# Die–package antiresonance and the flat-impedance condition

**Student:** A DDR interface supply has ceramic capacitors inside the package and more capacitance on the die. Both oppose voltage changes. Why should the two together produce an impedance peak?

**Lecturer:** Because an inductance lies between them. The premises are these.

1. All elements are linear, lumped and constant in time.
2. The package capacitors hold a fixed voltage. From them to the die supply terminals runs a loop, power and ground conductors together, with total inductance $L>0$ and total series resistance $R_1\ge 0$.
3. The die has capacitance $C>0$ between its supply terminals, in series with a resistance $R_2\ge 0$. At least one of $R_1$, $R_2$ is positive.
4. The interface circuits draw a prescribed current from the die terminals.

Let $v$ be the drop of the die voltage below its resting value, and let $i_1$, $i_2$ be the changes in the currents that the two branches deliver to the load. Time dependence is $e^{j\omega t}$, with $s=j\omega$ and $\omega>0$. The impedance $Z$ is the drop divided by the change in load current.

**Student:** The package feeds the die, and the die feeds the circuits. That sounds like a series chain. Why do you call the branches parallel?

**Lecturer:** Look at what each branch shares with the other. A fixed voltage has no change, so the far end of the inductive branch counts as a zero of potential for changes. Both branches then connect the same two die terminals and have the same drop $v$:

$$v=(R_1+sL)\,i_1,\qquad v=\left(R_2+\frac{1}{sC}\right)i_2 .$$

Their currents add up to the load current. Equal voltage and added currents define a parallel connection, so

$$Z=\frac{(R_1+sL)\left(R_2+\dfrac{1}{sC}\right)}{R_1+R_2+sL+\dfrac{1}{sC}} .$$

## The impedance in scaled form

**Student:** Four parameters and a frequency. Can that be reduced?

**Lecturer:** Yes. Define

$$\omega_0=\frac{1}{\sqrt{LC}},\quad Z_0=\sqrt{\frac{L}{C}},\quad u=\frac{\omega}{\omega_0},\quad a=\frac{R_1}{Z_0},\quad b=\frac{R_2}{Z_0}.$$

Since $\omega_0L=\sqrt{L/C}=Z_0$ and $1/(\omega_0C)=\sqrt{L/C}=Z_0$, the reactances at any frequency are $\omega L=uZ_0$ and $1/(\omega C)=Z_0/u$. The branches become $Z_0(a+ju)$ and $Z_0(b-j/u)$. Their product is

$$Z_0^2\,(a+ju)\left(b-\frac{j}{u}\right)=Z_0^2\left[1+ab+j\left(bu-\frac{a}{u}\right)\right],$$

where the 1 comes from $(ju)(-j/u)=1$. Division by the sum of the branches gives

$$\frac{Z}{Z_0}=\frac{1+ab+j\left(bu-\dfrac{a}{u}\right)}{a+b+j\left(u-\dfrac{1}{u}\right)}. \tag{1}$$

**Student:** And at $\omega_0$?

**Lecturer:** Put $u=1$. The imaginary part of the denominator vanishes, because the two reactances are equal and opposite. What remains, with the resistances restored, is

$$Z(j\omega_0)=\frac{R_1R_2+Z_0^2+jZ_0(R_2-R_1)}{R_1+R_2}. \tag{2}$$

**Student:** If the reactances cancel, the impedance ought to be small.

**Lecturer:** They cancel in the sum of the branches, and that sum stands in the denominator. Around the loop formed by the two branches, only $R_1+R_2$ is left to limit a circulating current. The numerator keeps the term $Z_0^2$, so when both resistances tend to zero the impedance grows without bound.

## How low can the impedance at $\omega_0$ go?

**Student:** Then I add resistance until the value at $\omega_0$ is as low as I like.

**Lecturer:** Let us take the squared magnitude of (2) and see. Its numerator, in scaled form, is

$$(1+ab)^2+(b-a)^2=1+a^2b^2+a^2+b^2 .$$

Compare this with

$$(a+b)^2+(1-ab)^2=a^2+b^2+1+a^2b^2 .$$

The two are equal, since the terms $\pm2ab$ cancel in each. Division by $(a+b)^2$ yields

$$|Z(j\omega_0)|^2=Z_0^2+\frac{(R_1R_2-Z_0^2)^2}{(R_1+R_2)^2}. \tag{3}$$

The second term is a square and cannot be negative. So no choice of the two resistances brings $|Z(j\omega_0)|$ below $Z_0$. The bound is reached when $R_1R_2=Z_0^2$.

**Student:** Then $R_1R_2=Z_0^2$ is the design rule, and one resistor can do the job. I leave $R_2$ alone and set $R_1=Z_0^2/R_2$.

**Lecturer:** That fixes one frequency. Look at the ends of the band. As $\omega\to0$ the capacitive branch opens and the inductor becomes a short, so $Z\to R_1$. As $\omega\to\infty$ the inductive branch opens and the capacitor becomes a short, so $Z\to R_2$. If $R_2<Z_0$, your rule makes $R_1>Z_0$, and the low-frequency impedance lies above $Z_0$.

## Is $\omega_0$ the frequency of the peak?

**Student:** You evaluate everything at $\omega_0$. Who says that the maximum is there?

**Lecturer:** For unequal resistances it is not. Set $x=u^2$, take the squared magnitude of (1), and multiply numerator and denominator by $x$:

$$\frac{|Z|^2}{Z_0^2}=F(x)=\frac{b^2x^2+px+a^2}{x^2+qx+1},\qquad p=1+a^2b^2,\quad q=(a+b)^2-2. \tag{4}$$

In the quotient rule the cubic terms cancel, and the numerator of $F'(x)$ is

$$-Ax^2+2(b^2-a^2)x+B, \tag{5}$$

with

$$A=p-b^2q=1+b^2(2-2ab-b^2),\qquad B=p-a^2q=1+a^2(2-2ab-a^2).$$

Suppose both resistances are below $Z_0$, so that $a<1$ and $b<1$. Each bracket then exceeds $-1$, which gives $A>1-b^2>0$ when $b>0$, and $A=1$ when $b=0$. The same argument gives $B>0$. The quadratic (5) is positive at $x=0$ and negative for large $x$, and the product of its roots, $-B/A$, is negative. It therefore has one positive root, where $F'$ changes from positive to negative. This is the single maximum of the impedance:

$$x_{\rm pk}=\frac{b^2-a^2+\sqrt{(b^2-a^2)^2+AB}}{A}. \tag{6}$$

**Student:** On which side of $\omega_0$ does it lie?

**Lecturer:** Insert $x=1$ in (5). The difference of the constants is

$$B-A=(b^2-a^2)\left[(a+b)^2-2\right],$$

because $B-A=q(b^2-a^2)$. Adding $2(b^2-a^2)$ leaves

$$-A+2(b^2-a^2)+B=(b^2-a^2)(a+b)^2 .$$

If $R_2>R_1$, the impedance is still rising at $\omega_0$ and the peak lies above it. If $R_2<R_1$, the peak lies below. If $R_1=R_2<Z_0$, the peak is at $\omega_0$, and its height from (2) is $(R_1^2+Z_0^2)/(2R_1)$.

## The condition for a flat impedance

**Student:** With $R_1=R_2$ the imaginary part in (2) is zero. The supply is resistive. Are we finished?

**Lecturer:** It is resistive at $\omega_0$. For the other frequencies we need the imaginary part of (1). Multiply numerator and denominator by the conjugate of the denominator. The new denominator is real and positive, and the imaginary part of the new numerator is

$$\left(bu-\frac{a}{u}\right)(a+b)-(1+ab)\left(u-\frac{1}{u}\right)=u(b^2-1)+\frac{1-a^2}{u}. \tag{7}$$

The products $ab$ have cancelled in both terms. For (7) to vanish at every $u>0$ we need $u^2(b^2-1)=a^2-1$ at every $u>0$. The right side does not depend on $u$, so $b^2=1$, and then $a^2=1$. As neither resistance is negative,

$$R_1=R_2=Z_0=\sqrt{\frac{L}{C}}. \tag{8}$$

**Student:** That makes it resistive. A resistive impedance could still vary with frequency.

**Lecturer:** Substitute $a=b=1$ in (1). Numerator and denominator both become $2+j(u-1/u)$, and their quotient is 1. Hence

$$Z(j\omega)=Z_0\quad\text{for every }\omega>0 .$$

**Student:** What if I accept a phase angle and ask for a constant magnitude alone? Perhaps that leaves me more freedom.

**Lecturer:** It leaves none. If $F(x)$ in (4) is to equal a constant $k$ for every $x>0$, the coefficients of equal powers must match: $b^2=k$, $p=kq$ and $a^2=k$. The first and last give $a=b$. The middle one then reads $1+a^4=a^2(4a^2-2)$, or

$$(3a^2+1)(a^2-1)=0 ,$$

so $a=1$ again. Condition (8) is necessary and sufficient for a constant magnitude, and also for a purely resistive impedance at all frequencies.

## Where did the resonance go?

**Student:** The circuit still has an inductor and a capacitor. It has two stored energies, yet you claim that it acts as a plain resistor. I don't believe that for a sudden load step.

**Lecturer:** Then let the load current rise by $\Delta I$ at $t=0$, from rest. Under (8) the two branch time constants are equal:

$$\tau=\frac{L}{R_1}=R_2C=\sqrt{LC}.$$

Try the currents

$$i_1=\Delta I\left(1-e^{-t/\tau}\right),\qquad i_2=\Delta I\,e^{-t/\tau}.$$

They add up to $\Delta I$. The inductor current starts from zero change, as it must, since a finite voltage cannot make it jump. The drop across the inductive branch is

$$Z_0i_1+L\frac{di_1}{dt}=\Delta I\left[Z_0\left(1-e^{-t/\tau}\right)+\frac{L}{\tau}e^{-t/\tau}\right]=\Delta I\,Z_0 ,$$

because $L/\tau=Z_0$. The drop across the capacitive branch is

$$Z_0i_2+\frac1C\int_0^t i_2\,dt'=\Delta I\left[Z_0e^{-t/\tau}+\frac{\tau}{C}\left(1-e^{-t/\tau}\right)\right]=\Delta I\,Z_0 ,$$

because $\tau/C=Z_0$. The drops agree at every instant, so these currents satisfy all the circuit equations and the initial conditions, and a linear circuit of this kind has one such solution.

**Student:** So the stored energies do change, and I can't see it from the terminals.

**Lecturer:** Right. The die capacitance delivers the whole step at first and hands it over to the package branch with time constant $\tau$. The voltage drops once, by $\Delta I\,Z_0$, and stays there without ringing.

## Numerical illustration: a DDR interface supply

**Student:** Give me numbers, and tell me which ones you made up.

**Lecturer:** The exercise sets a supply of 1.1 V and a sinusoidal component of the interface current with an amplitude of 100 mA at $\omega_0$. The circuit is a model with assumed parameters: $L=$ 50 pH, $C=$ 10 nF, $R_1=$ 10 mΩ and $R_2=$ 15 mΩ. All results below belong to this model. First,

- $Z_0=\sqrt{L/C}=$ 70.7 mΩ,
- $f_0=\omega_0/(2\pi)=$ 0.225 GHz.

Equation (2) gives a real part of 206 mΩ and an imaginary part of 14.1 mΩ, so the magnitude at $f_0$ is 206 mΩ.

**Student:** $R_2$ is larger than $R_1$ here, so the true peak is higher up.

**Lecturer:** Both resistances are below $Z_0$, so (6) applies. The peak lies at 1.0007 times $f_0$, and its height exceeds the value at $f_0$ by a fraction of 8.6 × 10⁻⁶. Now compare three designs with the same $L$ and $C$. The second is your single-resistor rule, and the third is condition (8). Impedance magnitudes are in mΩ.

| Design | $\omega\to0$ | $\omega_0$ | $\omega\to\infty$ |
|---|---|---|---|
| Initial resistances | 10 | 206 | 15 |
| $R_1=Z_0^2/R_2$, with $R_2$ unchanged | 333 | 70.7 | 15 |
| $R_1=R_2=Z_0$ | 70.7 | 70.7 | 70.7 |

**Student:** The second design has moved the trouble to low frequency.

**Lecturer:** Yes, and the third removes the peak at the price of a higher impedance at both ends than in the initial design. It needs an added 60.7 mΩ in the inductive branch and 55.7 mΩ in the capacitive branch, placed so that $L$ and $C$ stay as they are. The ripple amplitude at $f_0$ falls from 20.6 mV to 7.07 mV, or from 1.88 % to 0.643 % of the supply voltage.

What does each design do to the impedance on either side of $f_0$? The plot shows $|Z|$ against frequency for the three designs, with $L=$ 50 pH and $C=$ 10 nF held fixed. The initial resistances give a peak at $f_0$, the single-resistor rule gives a curve that falls through $Z_0$ there, and only $R_1=R_2=Z_0$ gives a flat line.

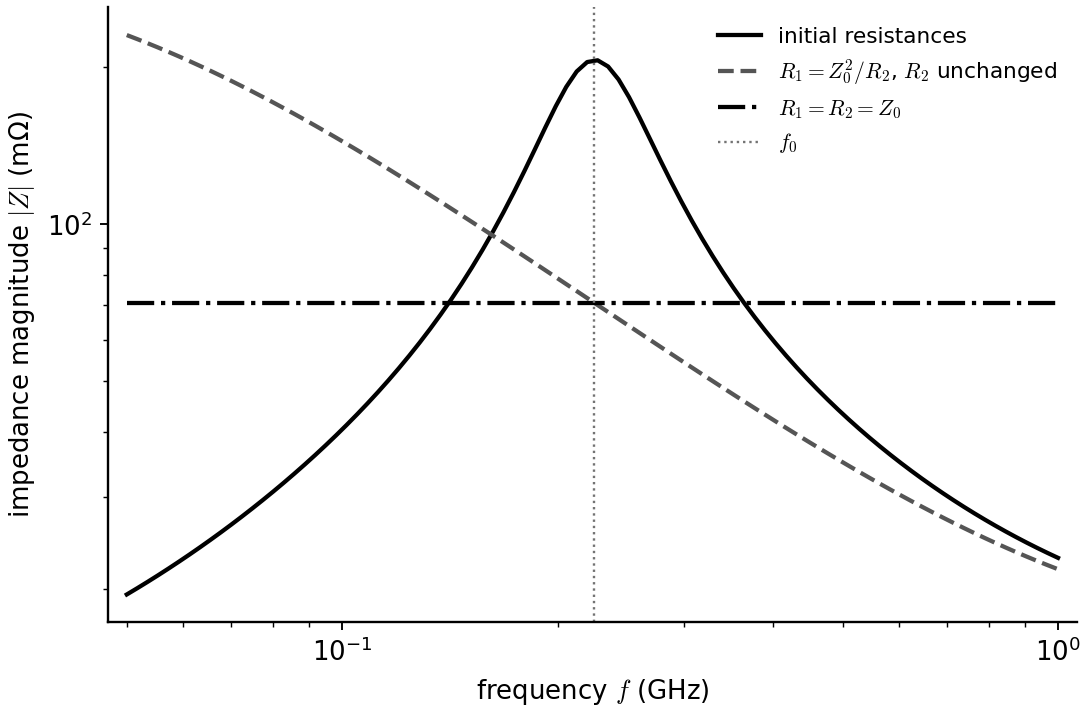

**Student:** One last objection. Ceramic capacitors are not voltage sources.

**Lecturer:** Give them a finite total capacitance $C_p$, assumed to be 2000 nF. The inductive branch gains a term $1/(j\omega C_p)$. At $\omega_0$ the size of this term relative to $\omega_0L$ is

$$\frac{1}{\omega_0^2LC_p}=\frac{C}{C_p}=0.00500 .$$

With this term included, the magnitude at $f_0$ in the third design differs from $Z_0$ by 0.25 %. As $\omega\to0$ the term grows without bound, so flatness down to zero frequency rests on premise 2, the fixed voltage at the package capacitors.

**Student:** And if 70.7 mΩ is too much for my interface?

**Lecturer:** Then resistance alone will not help, by (3). For a flat target $Z_t$, condition (8) demands $R_1=R_2=Z_t$ and $L=Z_t^2C$. With a target of 30 mΩ and the same die capacitance, the loop inductance has to come down from 50 pH to 9 pH.